# Order parameter set by reconstructed surface sites

**Student:** You claim that Ge and Si order below a reconstructed Si(001) surface with $S=\tanh(E/4kT)$, where $E$ is the cost of exchanging a Ge and a Si atom. I take one such pair. It has two states, split by $E$, and I get $\tanh(E/2kT)$. Where does your extra factor of two come from?

**Lecturer:** From what is held fixed. Let me define the model first; then your pair will turn up as a special case.

Consider one subsurface layer of a growing SiGe film. The model's premise is that the surface reconstruction divides the sites of this layer into two classes, α and β, equal in number. Let $p_\alpha$ and $p_\beta$ be the fractions of α and β sites that hold Ge. Every other site holds Si. The Ge fraction of the layer is $x=(p_\alpha+p_\beta)/2$, and the order parameter is

$$S=p_\alpha-p_\beta .$$

At $x=1/2$ we have $p_\beta=1-p_\alpha$, so $S=2p_\alpha-1$. All Ge on α gives $S=1$, and a random layer gives $S=0$.

**Student:** And the sign of $E$?

**Lecturer:** Start with Ge on an α site and Si on a β site. Exchange them. The energy rises by $E$. Positive $E$ therefore means that Ge prefers α.

"Independent sites" means that the layer's energy is a sum of single-site terms. Write $\varepsilon_{\rm Ge}^{c}$ and $\varepsilon_{\rm Si}^{c}$ for the energies of the two species on class $c$, and $\Delta_c=\varepsilon_{\rm Ge}^{c}-\varepsilon_{\rm Si}^{c}$. Then

$$E=\left(\varepsilon_{\rm Si}^{\alpha}+\varepsilon_{\rm Ge}^{\beta}\right)-\left(\varepsilon_{\rm Ge}^{\alpha}+\varepsilon_{\rm Si}^{\beta}\right)=\Delta_\beta-\Delta_\alpha .$$

The cost $E$ belongs to two sites together. Keep that in mind.

## First derivation: one site and a reservoir

**Lecturer:** Let each site exchange atoms with a reservoir at temperature $T$. Replacing Si by Ge on a site takes one Ge atom from the reservoir and returns one Si atom, so what matters is the difference $\mu=\mu_{\rm Ge}-\mu_{\rm Si}$ of the chemical potentials. Relative to a site holding Si, a site of class $c$ holding Ge has the weight $e^{-(\Delta_c-\mu)/kT}$. Hence

$$p_c=\frac{1}{1+e^{(\Delta_c-\mu)/kT}} .$$

**Student:** You have a free parameter $\mu$. You can get any answer you like.

**Lecturer:** The composition fixes it. Both $p_\alpha$ and $p_\beta$ rise strictly with $\mu$, and their sum runs from 0 to 2. So exactly one value of $\mu$ gives $p_\alpha+p_\beta=1$. To find it, use

$$1-p_\beta=\frac{1}{1+e^{-(\Delta_\beta-\mu)/kT}} .$$

Setting this equal to $p_\alpha$ requires $\Delta_\alpha-\mu=-(\Delta_\beta-\mu)$, and therefore

$$\mu=\frac{\Delta_\alpha+\Delta_\beta}{2},\qquad \Delta_\alpha-\mu=-\frac{E}{2},\qquad \Delta_\beta-\mu=+\frac{E}{2}.$$

Each site is a two-level system with splitting $E/2$. The α sites favour Ge by that amount, and the β sites favour Si by the same amount. The occupation follows:

$$p_\alpha=\frac{1}{1+e^{-E/2kT}} .$$

The order parameter is then

$$S=2p_\alpha-1=\frac{1-e^{-E/2kT}}{1+e^{-E/2kT}}=\tanh\frac{E}{4kT}.$$

**Student:** So one factor of two comes from sharing $E$ between two sites, and the other from the hyperbolic tangent of half a splitting.

**Lecturer:** Yes. Your pair has the second factor but not the first, because its two sites flip together.

**Student:** Give me numbers.

**Lecturer:** Take a growth temperature of 700 K and an assumed exchange energy of 0.1 eV. The model gives $p_\alpha=$ 0.696 and $S=$ 0.392. Your pair formula gives 0.680, which is larger.

## Second derivation: counting arrangements

**Student:** I distrust the reservoir. My layer has a definite number of Ge atoms. Do it without $\mu$.

**Lecturer:** Take $N$ α sites and $N$ β sites, with $N$ Ge atoms and $N$ Si atoms. Let $n$ be the number of Ge atoms on β sites. Then $n$ Si atoms must sit on α sites. Starting from perfect order, this arrangement is reached by $n$ exchanges, each costing $E$, so its energy is $nE$ above that of perfect order.

There are $\binom{N}{n}$ ways to choose the β sites that hold Ge, and independently $\binom{N}{n}$ ways to choose the α sites that hold Si. The total weight of all arrangements with a given $n$ is

$$W_n=\binom{N}{n}^{2}e^{-nE/kT}.$$

The order parameter of such an arrangement is $(N-n)/N-n/N=1-2n/N$. Its thermal average is

$$S_N=1-\frac{2}{N}\,\frac{\sum_{n=0}^{N} n\,W_n}{\sum_{n=0}^{N}W_n}.$$

**Student:** Put $N=1$. The weights are $1$ and $e^{-E/kT}$, so

$$S_1=\frac{1-e^{-E/kT}}{1+e^{-E/kT}}=\tanh\frac{E}{2kT}.$$

That is my formula!

**Lecturer:** It is, and it is correct for a closed pair that holds one Ge and one Si atom. Now try $N=2$. With $q=e^{-E/kT}$, the weights are $1$, $4q$ and $q^2$, and the sum gives

$$S_2=\frac{1-q^2}{1+4q+q^2}.$$

The factor 4 is the new feature. One misplaced Ge atom can sit on either of two β sites, and the misplaced Si atom on either of two α sites. For the same temperature and assumed exchange energy as before, the sums give:

| $N$ | $S_N$ |
|---|---|
| 1 | 0.680 |
| 2 | 0.536 |
| 10 | 0.413 |
| 100 | 0.394 |
| $\tanh(E/4kT)$ | 0.392 |

**Student:** A table is no proof. What happens as $N\to\infty$?

**Lecturer:** Put $y=n/N$ and define

$$h(y)=-y\ln y-(1-y)\ln(1-y),\qquad \phi(y)=2h(y)-\frac{yE}{kT}.$$

The standard bounds on the binomial coefficient are

$$\frac{e^{Nh(y)}}{N+1}\le\binom{N}{n}\le e^{Nh(y)} .$$

Squaring them and multiplying by the Boltzmann factor gives

$$\frac{e^{N\phi(y)}}{(N+1)^2}\le W_n\le e^{N\phi(y)}.$$

So we need the maximum of $\phi$. Its derivatives are

$$\phi'(y)=2\ln\frac{1-y}{y}-\frac{E}{kT},\qquad \phi''(y)=-\frac{2}{y(1-y)}<0 .$$

The function is strictly concave, and its single maximum lies where $\phi'=0$:

$$\frac{1-y^*}{y^*}=e^{E/2kT},\qquad y^*=\frac{1}{1+e^{E/2kT}} .$$

The 2 in the exponent comes from the square of the binomial coefficient: there are two sets of sites to choose from.

**Student:** That is the most probable $y$. You defined $S_N$ with the mean.

**Lecturer:** Then we show that the two coincide in the limit. Choose any small distance $\delta>0$. Outside the interval $|y-y^*|<\delta$, concavity keeps $\phi$ below $\phi(y^*)$ by at least some $\eta>0$. There are at most $N+1$ terms outside, so their total weight is at most

$$(N+1)\,e^{N[\phi(y^*)-\eta]} .$$

For large enough $N$, some allowed value $n/N$ lies so close to $y^*$ that $\phi(n/N)\ge\phi(y^*)-\eta/2$, because $\phi$ is continuous. That one term has a weight of at least

$$\frac{e^{N[\phi(y^*)-\eta/2]}}{(N+1)^2} .$$

The outside terms therefore carry at most a fraction $(N+1)^3e^{-N\eta/2}$ of the total, which tends to zero. Since $y$ is bounded and $\delta$ is arbitrary, the mean of $y$ tends to $y^*$. This gives

$$\lim_{N\to\infty}S_N=1-2y^*=\frac{e^{E/2kT}-1}{e^{E/2kT}+1}=\tanh\frac{E}{4kT}.$$

No chemical potential was used.

The limit $N\to\infty$ carries your closed pair over into the large layer, and the plot follows this step for a range of exchange energies $E$, with $x=1/2$ and the temperature held at 700 K. All the curves start from zero at $E=0$. At every positive $E$ shown, $S_N$ falls as $N$ grows, and at $N=$ 10 it already lies close to $\tanh(E/4kT)$.

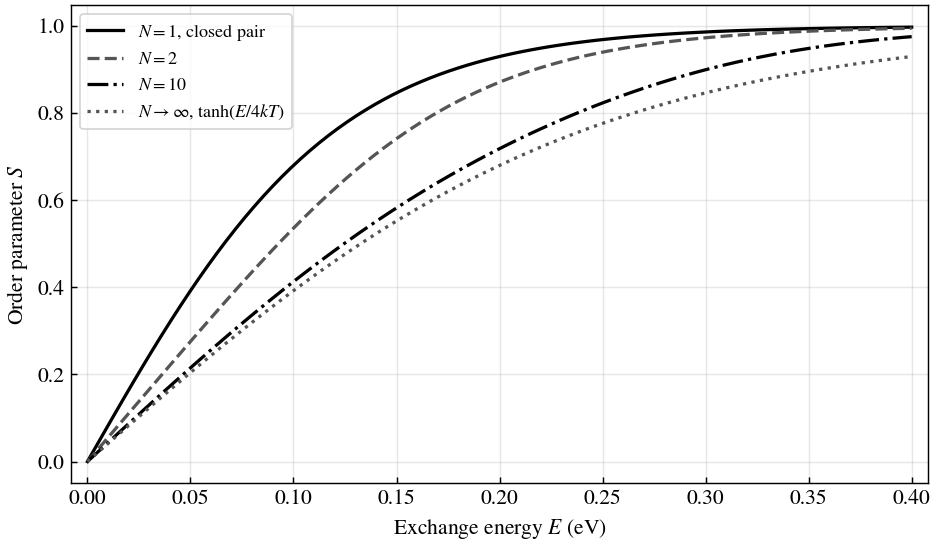

## Objections to the result

**Student:** Why call it long-range order? Your sites are independent. Independent things are uncorrelated.

**Lecturer:** Their fluctuations are uncorrelated, but their averages follow a pattern. Let $c_i=1$ if site $i$ holds Ge and $c_i=0$ if it holds Si. In the reservoir description, two different α sites give

$$\left\langle\left(c_i-\tfrac12\right)\left(c_j-\tfrac12\right)\right\rangle=\left(p_\alpha-\tfrac12\right)^2=\frac{S^2}{4},$$

and an α site with a β site gives $-S^2/4$. Neither value depends on the distance. If the reconstruction repeats the labels α and β periodically across the layer, the order extends as far as that periodicity does.

**Student:** And if the reconstruction has a domain in which the labels are swapped?

**Lecturer:** Keep the labels of the first domain everywhere. The swapped domain then contributes $-S$. If it covers an area fraction $f$, the layer average is $(1-f)S-fS=(1-2f)S$. Equal areas give zero average order, although each domain is ordered.

**Student:** I expected a critical temperature above which the order vanishes.

**Lecturer:** Not in this model. For $E>0$, $\tanh(E/4kT)$ is positive at every finite temperature. The site energies already distinguish α from β, so the atoms do not have to choose between two equivalent patterns.

**Student:** What happens once the layer is buried?

**Lecturer:** Suppose that burial makes the two classes equivalent. Then $E=0$ in the buried layer, and the same formula gives an equilibrium value $S=0$. The surface value survives if the exchanges stop at burial. That is why the result needs equilibrium before burial and frozen occupations afterwards. The $T$ in the formula is the temperature at which the occupations froze.

**Student:** Where did $x=1/2$ matter?

**Lecturer:** In fixing $\mu$. For general $x$, divide the Ge-to-Si odds on α by those on β. The chemical potential cancels:

$$\frac{p_\alpha(1-p_\beta)}{(1-p_\alpha)p_\beta}=e^{E/kT}.$$

Insert $p_\alpha=x+S/2$ and $p_\beta=x-S/2$, and write $t=\tanh(E/2kT)$. The relation becomes

$$\frac{t}{4}S^2-\frac{S}{2}+t\,x(1-x)=0 .$$

For $E>0$ we have $0<t<1$. The root with the plus sign exceeds 1 and is excluded, which leaves

$$S=\frac{1-\sqrt{1-4x(1-x)\,t^2}}{t}.$$

At $x=1/2$ this is $(1-\sqrt{1-t^2})/t=\tanh(E/4kT)$, as it must be. At $x=$ 0.3, with the earlier temperature and assumed energy, $S=$ 0.320.

**Student:** So your factor of two matters if I work backwards from a measured $S$.

**Lecturer:** It changes the energy you infer by a factor of two. At $x=1/2$, inverting the layer formula gives

$$E=2kT\ln\frac{1+S}{1-S}.$$

For a made-up reading $S=$ 0.25, frozen in at 700 K, this is 0.0616 eV. The closed-pair formula has $kT$ in place of $2kT$ and would give 0.0308 eV.

## What each route assumes

**Student:** If both routes give the same answer, do they assume the same things?

**Lecturer:** They share these premises:

- The α and β sites are equal in number, and $x=1/2$.
- The energy is a sum of single-site terms, so $E$ does not depend on how the other sites are occupied.
- Each assignment of atoms to sites counts as one state, with no further temperature-dependent weight.
- The layer reaches equilibrium at $T$ before burial, and its occupations are frozen afterwards.

They differ in how they treat the composition:

| | Reservoir route | Counting route |
|---|---|---|
| Ge content | fixed on average, free to fluctuate | fixed in every arrangement |
| Atom exchange | with a reservoir of given $\mu$ | among all α and β sites of the layer |
| Layer size | any number of sites | limit $N\to\infty$ |

**Student:** Then the reservoir route would give $\tanh(E/4kT)$ even for a single α site and a single β site?

**Lecturer:** Yes, if each can exchange atoms with the reservoir and their mean Ge fraction is $1/2$. The pair can then also hold two Ge atoms or two Si atoms. Your closed pair forbids both states.

**Student:** And if the real constraint is that atoms swap within separate pairs, each with one Ge and one Si atom?

**Lecturer:** Then the layer is a collection of $N=1$ systems, however large it is, and $S=\tanh(E/2kT)$. The result $S=\tanh(E/4kT)$ requires that Ge and Si can redistribute across the whole layer, or exchange with a reservoir, before they are buried.